# Notes: reading disorder and hopping off a honeycomb channel, then testing for localisation

## What I have and what I want

I model a two-dimensional channel with one orbital per site of a honeycomb lattice. The Hamiltonian is

$$H=\sum_x \varepsilon_x|x\rangle\langle x|-t\sum_{\langle xy\rangle}\big(|x\rangle\langle y|+|y\rangle\langle x|\big),\qquad t>0,$$

where the second sum runs over nearest-neighbour bonds. The $\varepsilon_x$ are independent and uniform on $[-W/2,W/2]$. The resolvent is $G(z)=(H-z)^{-1}$ with $z=E+i\eta$, $\eta>0$, and $|x-y|$ counts the bonds on a shortest path.

The unknowns are $W$ and $t$. With them in hand I want to know whether a fractional-moment bound proves that all states are localised, and how firmly the data support that verdict.

The readings below were made up for this exercise and rounded as data are. With the hopping switched off, a site has $G(x,x;0)=1/\varepsilon_x$. Over the same 2500 independent sites I have the sample means $A_1$ and $A_2$ of $(E_0/|\varepsilon_x|)^s$, with reference energy $E_0=$ 1 eV:

- for $s=1/5$: $A_1=$ 1.261;
- for $s=2/5$: $A_2=$ 1.713;
- with the hopping restored, the standard deviation of the local density of states on a site: $w=$ 91 meV, with standard error $\delta w=$ 2 meV.

Both means are rounded to three decimals, so each is off by at most $r=$ 0.0005. I take the error of $w$ as independent of the errors of the means.

## Disorder width from fractional moments

For $0<s<1$ the box distribution gives

$$\mathbb E|\varepsilon|^{-s}=\frac2W\int_0^{W/2}u^{-s}\,du=\frac{(2/W)^s}{1-s}\equiv K_s .$$

Setting $\mathbb E(E_0/|\varepsilon|)^s=E_0^sK_s$ equal to the mean $A$ and solving for the width,

$$\ln\frac{W}{2E_0}=-\frac1s\ln[(1-s)A].$$

The two means give $W_1=$ 1.91 eV and $W_2=$ 1.87 eV. Before combining them I need their errors, which are correlated because the sites are the same.

Write $X=E_0/|\varepsilon|$. For exponents $s$ and $r'$ with $s+r'<1$, the relative covariance of the two sample means over $N$ sites is

$$\frac1N\left[\frac{\mathbb E X^{s+r'}}{\mathbb E X^s\,\mathbb E X^{r'}}-1\right]=\frac1N\left[\frac{(1-s)(1-r')}{1-s-r'}-1\right]=\frac{s\,r'}{N(1-s-r')}.$$

A relative error in the mean enters $\ln W$ multiplied by $-1/s$. The prefactors cancel, and to first order

$$\operatorname{cov}(\ln W_s,\ln W_{r'})=\frac{1}{N(1-s-r')}.$$

For my exponents, $N$ times the variances are $5/3$ and $5$, and $N$ times the covariance is $5/2$.

First, a consistency check. The difference $\ln W_1-\ln W_2$ has sampling variance $(5/3+5-2\cdot5/2)/N=5/(3N)$. Its size is 0.0247, below the standard error 0.0258. The two readings are therefore compatible with one box distribution.

Next, the combination $\ln W=(1-b)\ln W_1+b\ln W_2$ has sampling variance

$$\frac1N\left[\frac53(1-b)^2+5b(1-b)+5b^2\right]=\frac{5}{3N}(1+b+b^2).$$

The minimum is at $b=-1/2$. I first distrusted the negative weight, but it follows from the covariance: the second estimate shares the first one's fluctuation and enlarges it, so subtracting part of it cancels noise. The variance drops from $5/(3N)$ to $5/(4N)$. Explicitly,

$$\ln\frac{W}{2E_0}=-\frac{15}{2}\ln\frac{4A_1}{5}+\frac54\ln\frac{3A_2}{5}.$$

Rounding errors I treat as independent and uniform on $[-r,r]$, with variance $r^2/3$. Adding them gives the relative standard error of $W$:

$$u_W^2=\frac{5}{4N}+\frac{r^2}{3}\left[\left(\frac{15}{2A_1}\right)^2+\left(\frac{5}{4A_2}\right)^2\right].$$

Result: $W=$ 1.94 eV, with standard error 0.043 eV.

## Hopping from the local width

The local density of states on site $x$ has mean $\langle x|H|x\rangle=\varepsilon_x$. Its variance is

$$w^2=\langle x|H^2|x\rangle-\langle x|H|x\rangle^2=\sum_{y\ne x}|\langle y|H|x\rangle|^2=3t^2,$$

since each site has three neighbours. The site energies drop out, so this reading fixes $t$ without knowledge of $W$:

$$t=\frac{w}{\sqrt3},\qquad u_t=\frac{\delta w}{w},$$

where $u_t$ is the relative standard error. Result: $t=$ 52.5 meV, with standard error 1.2 meV.

The localisation test will need the ratio $\lambda=W/(2t)$. By independence,

$$u_\lambda^2=u_W^2+u_t^2 .$$

I get $\lambda=$ 18.4 with relative standard error 0.031.

## The bound that the parameters must satisfy

**One site.** I need $K_s$ to bound $\mathbb E|\varepsilon-\zeta|^{-s}$ for every complex $\zeta$. Since $|\varepsilon-\zeta|\ge|\varepsilon-\operatorname{Re}\zeta|$, real $\zeta=a$ suffices. For $|a|\le W/2$,

$$\mathbb E|\varepsilon-a|^{-s}=\frac{(W/2+a)^{1-s}+(W/2-a)^{1-s}}{(1-s)W}.$$

This is even and concave in $a$, so its maximum is at $a=0$ and equals $K_s$. For $|a|>W/2$, moving $a$ to the nearer edge of the box shortens every distance $|\varepsilon-a|$, so the value cannot exceed the one at the edge. Hence the supremum is $K_s$.

**Walks.** On a finite set $\Lambda$ of sites, block inversion gives for $x\ne y$

$$G_\Lambda(x,y)=t\,G_\Lambda(x,x)\sum_{x'\sim x}G_{\Lambda\setminus x}(x',y),$$

where $x'$ runs over the neighbours of $x$ in $\Lambda$. Each step removes the site just left. Iteration therefore produces self-avoiding walks $\gamma=(\gamma_0,\dots,\gamma_n)$ from $x$ to $y$:

$$G_\Lambda(x,y)=\sum_\gamma t^n\prod_{j=0}^{n}G_{\Lambda\setminus\{\gamma_0,\dots,\gamma_{j-1}\}}(\gamma_j,\gamma_j).$$

On a single hexagon with $x$ and $y$ at opposite corners, the sum has two terms, one for each way round.

**Averaging.** For $0<s<1$, $|\sum_i a_i|^s\le\sum_i|a_i|^s$. The first factor of a product has the form $1/(\varepsilon_{\gamma_0}-\zeta)$, with $\zeta$ independent of $\varepsilon_{\gamma_0}$. The later factors do not contain $\varepsilon_{\gamma_0}$ at all, because that site has been removed. I average over $\varepsilon_{\gamma_0}$ first, then over $\varepsilon_{\gamma_1}$, and so on. Each average costs at most $K_s$, so

$$\mathbb E|G_\Lambda(x,y;z)|^s\le K_s\sum_{n\ge|x-y|}c_n\,(t^sK_s)^n,$$

where $c_n$ counts the $n$-step self-avoiding walks from $x$.

**Convergence.** The connective constant is $\mu=\lim c_n^{1/n}$. On the honeycomb lattice the Duminil-Copin–Smirnov theorem gives $\mu=\sqrt{2+\sqrt2}=$ 1.848. For every $\delta>0$ there is a $C_\delta$ with $c_n\le C_\delta(\mu+\delta)^n$. Define

$$q_s=\mu\,t^sK_s=\frac{\mu\,\lambda^{-s}}{1-s}.$$

If $q_s<1$, I can choose $\delta$ so small that the series converges geometrically. Then for every $m'$ with $0<m'<-\ln q_s$ there is a constant $C$ with

$$\mathbb E|G(x,y;E+i\eta)|^s\le C\,e^{-m'|x-y|},$$

uniformly in $E$ and $\eta>0$. The finite-set bound does not depend on $\Lambda$. It passes to the infinite lattice by resolvent convergence at fixed $\eta$ and Fatou's lemma.

For independent site energies with a bounded density, the Aizenman–Molchanov theorem turns this decay at all energies into localisation: almost surely the spectrum is pure point, with exponentially decaying eigenfunctions.

## Choosing the exponent

I am free to choose $s$, so I minimise $\ln q_s=\ln\mu-s\ln\lambda-\ln(1-s)$. Its derivative is $-\ln\lambda+1/(1-s)$ and its second derivative is positive. For $\lambda>e$ the minimum lies inside $(0,1)$:

$$s_*=1-\frac1{\ln\lambda},\qquad q_*=\frac{e\mu\ln\lambda}{\lambda}.$$

The condition $q_*<1$ becomes

$$W>2e\mu t\,\ln\frac{W}{2t}\qquad\text{together with}\qquad W>2et .$$

The second inequality matters. Near $W=2t$ the logarithm is close to zero and the first inequality holds, yet there $s_*$ is outside $(0,1)$. For $1<\lambda\le e$, $q_s$ increases with $s$ from its limit $\mu>1$ at $s\to0$, so no exponent works.

For $\lambda>e$, $q_*$ falls as $\lambda$ grows. The threshold is thus the larger root of $\lambda=e\mu\ln\lambda$, which is $\lambda_c=$ 12.8. For the inferred hopping this corresponds to $W_c=$ 1.35 eV.

## Verdict and its error

The inferred ratio gives $s_*=$ 0.657 and $q_*=$ 0.794. Since $q_*<1$, the model with the inferred parameters has all its states localised.

The bound guarantees every decay rate below

$$m=-\ln q_{s_*}=s_*\ln\lambda+\ln(1-s_*)-\ln\mu .$$

This is a guaranteed rate for the moment of order $s_*$, so the moment itself may decay faster.

To carry the errors through, I freeze $s_*$ at the number just found. It is my choice of exponent, not a property of the channel. Then $m$ is linear in $\ln\lambda$, and

$$u_m=s_*\,u_\lambda=s_*\sqrt{u_W^2+u_t^2},$$

where $u_m$ is an absolute standard error. I find $m=$ 0.231 per bond with $u_m=$ 0.021. The disorder width contributes 0.015 and the hopping 0.014, added in quadrature.

As a direct check on the verdict, I lower $\ln\lambda$ by three standard errors. This gives $\lambda=$ 16.8 and, with the exponent optimised again, $q_*=$ 0.844. That is still below 1, and larger $\lambda$ lowers $q_*$ further. The verdict holds throughout the range from this value upwards.

The exponent $s$ is varied in the plot of $q_s$, with $\lambda$ held fixed at the inferred 18.4, the lowered 16.8 and the threshold 12.8. The first two curves dip below 1 over a window of exponents, which is narrower for the lowered ratio. The threshold curve only touches 1 at its minimum.

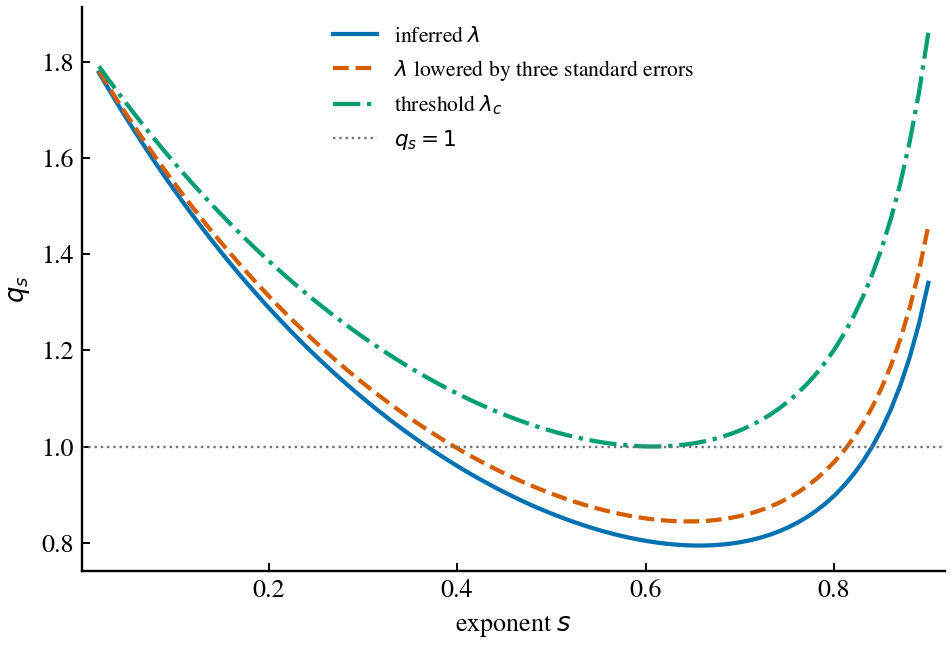

One more thing I want to keep. It is tempting to skip $W$ and sample the moment at $s_*$ directly. But $s_*>1/2$, and then $\mathbb E|\varepsilon|^{-2s_*}$ diverges, so the sample mean has infinite variance. Reading $W$ from exponents below $1/2$ and computing $K_{s_*}$ from it gives a relative error $s_*u_W$ to first order, which is finite. The low moments carry the measurement, and the higher one carries the proof.